# Stalled phosphorus beam on a gas-cooled silicon wafer

## Problem

A beam of singly charged phosphorus ions, $\mathrm{P^+}$, delivers the power $P$ to a silicon wafer in a round Gaussian spot. The scan has stalled, so the spot stays at one place. Gas behind the wafer carries the heat to a chuck at temperature $T_0$.

| Quantity | Value | Status |
|---|---|---|
| Beam power $P$ | 200 W | given |
| Accelerating voltage $V_a$ | 100 kV | given |
| Spot standard deviation along each axis, $s$ | 1 cm | given |
| Wafer thickness $d$ | 0.775 mm | given |
| Chuck temperature $T_0$ | 300 K | given |
| Permitted temperature rise $\theta_{\rm lim}$ | 150 K | given |
| Scan speed before the fault, $v$ | 20 cm/s | given |
| Thermal conductivity $k$ of Si | 130 W/(m K) | compiled value, Ioffe Institute, temperature not stated |
| Heat capacity per volume, $\rho c$ | 1.7 J/(cm³ K) | assumed |
| Gas cooling coefficient $h$ | 200 W/(m² K) | assumed |

**Premises.** The wafer is infinite in its plane, and its temperature is uniform through its thickness. The quantities $k$, $\rho c$ and $h$ are constant. Each ion brings the energy $eV_a$, all of which becomes heat in the wafer. Heat leaves through the gas alone, at the rate $h\theta$ per unit area, where $\theta=T-T_0$ is the temperature rise.

**(a)** Derive the rise around a spot that has moved along $+x$ at constant speed $v$ for a long time.

**(b)** Specialise to the stalled spot. Find the rise at its centre at time $t$ after the beam is switched on over a wafer at $T_0$, and the steady rise.

**(c)** Evaluate the steady rise at the centre and at a distance $r$ = 5 cm from it.

**(d)** When does the centre reach $\theta_{\rm lim}$, and what ion dose has it received by then?

**(e)** Find the rise at the centre of the spot when the scan runs at speed $v$ along a long straight line.

## Solution

### (a) The moving spot

Let $X,Y$ be coordinates fixed in the wafer, and write a normalised Gaussian of variance $B$ per axis as

$$G_B(x,y)=\frac{1}{2\pi B}\exp\left(-\frac{x^2+y^2}{2B}\right).$$

Its integral over the plane is 1. With the spot centre at $X=vt$, $Y=0$, the heat balance per unit area is

$$\rho c d\,\frac{\partial\theta}{\partial t}=kd\,\nabla^2\theta-h\theta+P\,G_{s^2}(X-vt,\,Y).$$

Division by $\rho c d$ introduces the diffusivity and the cooling time,

$$D=\frac{k}{\rho c},\qquad \tau=\frac{\rho c d}{h}.$$

**One short pulse.** During a time $du$ the beam deposits the energy $P\,du$. This raises the temperature by $[P\,du/(\rho c d)]\,G_{s^2}$ about the place where the spot then stands. Afterwards the pulse obeys

$$\frac{\partial\theta}{\partial u}=D\nabla^2\theta-\frac{\theta}{\tau},$$

where $u$ is the time since the pulse. Writing $\theta=e^{-u/\tau}\varphi$ removes the loss term and leaves $\partial\varphi/\partial u=D\nabla^2\varphi$. Direct differentiation of the Gaussian gives

$$\frac{\partial G_B}{\partial B}=\frac12\nabla^2G_B .$$

Hence $G_{B(u)}$ solves the diffusion equation if $\tfrac12\,dB/du=D$. With $B(0)=s^2$ this means

$$B(u)=s^2+2Du .$$

**Sum over all pulses.** The pulse of age $u$ was centred at $X=v(t-u)$. In the beam frame, $x=X-vt$ and $y=Y$, so the distance along the scan from that centre is

$$X-v(t-u)=x+vu .$$

The balance is linear, so the pulses add:

$$\boxed{\theta(x,y)=\frac{P}{\rho c d}\int_0^\infty du\;e^{-u/\tau}\;\frac{\exp\left\{-\dfrac{(x+vu)^2+y^2}{2(s^2+2Du)}\right\}}{2\pi(s^2+2Du)}}$$

The prefactor has the unit K m²/s and the integral has the unit s/m², so $\theta$ is in kelvin.

**Check of the sign of $v$.** Call the integrand $K(x,y,u)$. It satisfies

$$\frac{\partial K}{\partial u}=D\nabla^2K+v\frac{\partial K}{\partial x}-\frac{K}{\tau}.$$

Integrate over $u$ from 0 to $\infty$. The left side gives $-G_{s^2}(x,y)$, because $K$ vanishes at large $u$. Multiplication by $P/(\rho c d)$ then yields

$$0=D\nabla^2\theta+v\frac{\partial\theta}{\partial x}-\frac{\theta}{\tau}+\frac{P}{\rho c d}\,G_{s^2}(x,y),$$

which is the heat balance for a profile that travels with the beam. For $x>0$, $v>0$ and $u>0$ one has $(-x+vu)^2<(x+vu)^2$, so the wafer is hotter behind the spot than at the same distance ahead of it.

**Check of the energy.** Each Gaussian integrates to 1 over the plane. The total heat flow into the gas is therefore

$$h\int\theta\,dx\,dy=\frac{hP}{\rho c d}\int_0^\infty e^{-u/\tau}du=\frac{hP\tau}{\rho c d}=P .$$

### (b) The stalled spot

Set $v=0$ and $x=y=0$. A beam that has been on for a time $t$ has produced pulses of ages from 0 to $t$, so

$$\theta_0(t)=\frac{P}{2\pi\rho c d}\int_0^t\frac{e^{-u/\tau}}{s^2+2Du}\,du .$$

Define the dimensionless number

$$a=\frac{s^2}{2D\tau}=\frac{hs^2}{2kd}$$

and substitute $q=a+u/\tau$. Then $s^2+2Du=2D\tau q$, $du=\tau\,dq$ and $e^{-u/\tau}=e^{a}e^{-q}$. With $\rho cD=k$,

$$\theta_0(t)=\frac{P}{4\pi kd}\,e^{a}\int_a^{a+t/\tau}\frac{e^{-q}}{q}\,dq .$$

In terms of the exponential integral $E_1(a)=\int_a^\infty (e^{-q}/q)\,dq$ this is

$$\boxed{\theta_0(t)=\frac{P}{4\pi kd}\,e^{a}\left[E_1(a)-E_1\left(a+\frac{t}{\tau}\right)\right]}$$

As $t\to\infty$ the second term vanishes, and the steady rise is

$$\boxed{\theta_0(\infty)=\frac{P}{4\pi kd}\,e^{a}E_1(a)}$$

The heat capacity has dropped out of the steady rise. It enters the transient through $\tau$.

### (c) Steady temperatures

The data give these intermediate values:

- diffusivity $D=k/(\rho c)$ = 0.765 cm²/s
- cooling time $\tau=\rho c d/h$ = 6.59 s
- spot parameter $a=hs^2/(2kd)$ = 0.0993
- temperature scale $P/(4\pi kd)$ = 158 K
- exponential integral $E_1(a)$ = 1.83

The steady rise at the centre is therefore

$\theta_0(\infty)$ = 158 K × 1.10 × 1.83 = **319 K**.

The centre of the model wafer settles at $T_0+\theta_0(\infty)$ = 619 K.

At the distance $r$ the Gaussian in the integral keeps its exponent. With $w=u/\tau$ one has $s^2+2Du=2D\tau(a+w)$, and therefore

$$\theta(r)=\frac{P}{4\pi kd}\int_0^\infty\frac{dw}{a+w}\exp\left[-w-\frac{m}{a+w}\right],\qquad m=\frac{r^2}{4D\tau}=\frac{hr^2}{4kd}.$$

Here $m$ = 1.24. Numerical integration gives $\theta(r)$ = **30.1 K** at $r$ = 5 cm.

### (d) Time to the limit and dose

The integrand of $\theta_0(t)$ is positive, so the rise grows steadily with time towards $\theta_0(\infty)$. The limit of 150 K lies below that value and is crossed once. The crossing time $t_{\rm lim}$ solves

$$E_1\left(a+\frac{t_{\rm lim}}{\tau}\right)=E_1(a)-\frac{4\pi kd\,\theta_{\rm lim}}{P}\,e^{-a}.$$

The right side is 0.970. The numerical root is $t_{\rm lim}/\tau$ = 0.176, so

$t_{\rm lim}$ = 0.176 × 6.59 s = **1.16 s**.

**Check by a bound.** For $u>0$ the integrand $e^{-u/\tau}/(s^2+2Du)$ is smaller than $1/s^2$. Hence $\theta_0(t)<Pt/(2\pi s^2\rho c d)$, and

$$t_{\rm lim}>\frac{2\pi s^2\rho c d\,\theta_{\rm lim}}{P}.$$

The bound equals 0.621 s, and the root satisfies it.

The plot below shows the rise $\theta_0(t)$ at the centre of the stalled spot for $P$ = 200 W, $s$ = 1 cm and $h$ = 200 W/(m² K). The curve is steepest at the start and crosses the permitted rise at 1.16 s, long before it levels off towards the steady value of 319 K.

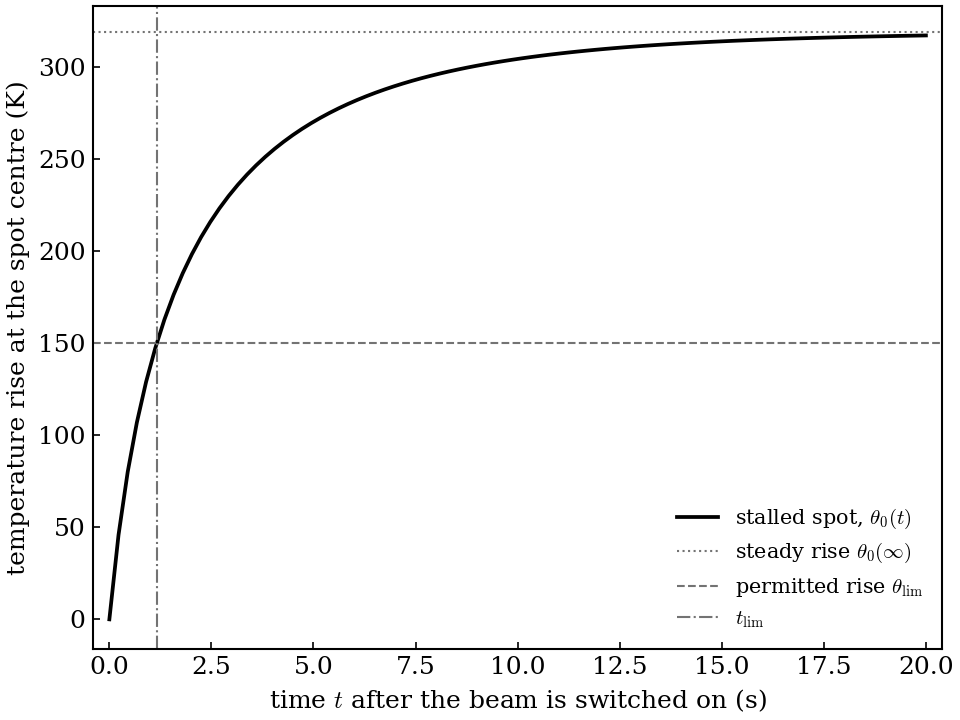

**Dose.** An ion current $I$ carries $I/e$ singly charged ions per second, each with the energy $eV_a$. Thus $P=IV_a$, and

$I=P/V_a$ = 2 mA.

The peak of the Gaussian is $1/(2\pi s^2)$, so the dose rate at the centre is

$$\dot\Phi_0=\frac{I}{2\pi s^2e}=\frac{P}{2\pi s^2eV_a}.$$

Its value is 1.99 × 10¹⁵ cm⁻² s⁻¹. Multiplication by $t_{\rm lim}$ gives the dose at the centre,

$\Phi_0=\dot\Phi_0t_{\rm lim}$ = **2.31 × 10¹⁵ cm⁻²**.

### (e) The running scan

Return to the boxed result of part (a) with $x=y=0$, and measure the age of a pulse in units of the time in which the spot moves by $s$: $u=(s/v)z$. Define

$$\varepsilon=\frac{s}{v\tau},\qquad \delta=\frac{D}{vs}.$$

Then $s^2+2Du=s^2(1+2\delta z)$ and $vu=sz$, so

$$\theta_v=\frac{P}{2\pi\rho c d\,s\,v}\,J,\qquad J=\int_0^\infty\frac{dz}{1+2\delta z}\exp\left[-\varepsilon z-\frac{z^2}{2(1+2\delta z)}\right].$$

The numbers are $\varepsilon$ = 0.00759, $\delta$ = 0.0382 and $J$ = 1.24. The prefactor is 12.1 K, so

$\theta_v$ = 12.1 K × 1.24 = **15.0 K**.

**Check by a simpler integral.** With cooling and diffusion left out, $\varepsilon=\delta=0$ and $J=\int_0^\infty e^{-z^2/2}dz=\sqrt{\pi/2}$. The rise would then be 15.1 K, which exceeds $\theta_v$ by 0.71 %.

At the centre, motion multiplies the stalled integrand by $\exp\{-v^2u^2/[2(s^2+2Du)]\}$. This factor is below 1 for every $u>0$, so the running spot is cooler at its centre than the steady stalled one. For the present data the stall raises the centre's steady rise by a factor of 21.2.

## Answers

| Quantity | Result for the model wafer |
|---|---|
| Steady rise at the centre of the stalled spot | 319 K |
| Steady rise at 5 cm from the centre | 30.1 K |
| Time to a rise of 150 K at the centre | 1.16 s |
| Dose at the centre by that time | 2.31 × 10¹⁵ cm⁻² |
| Rise at the centre of the running spot | 15.0 K |

The two steady rises of the stalled spot rest on the assumed $h$ and the compiled $k$. The time to the limit, the dose and the rise of the running spot rest on these and on the assumed $\rho c$. All results hold under the premises listed in the problem.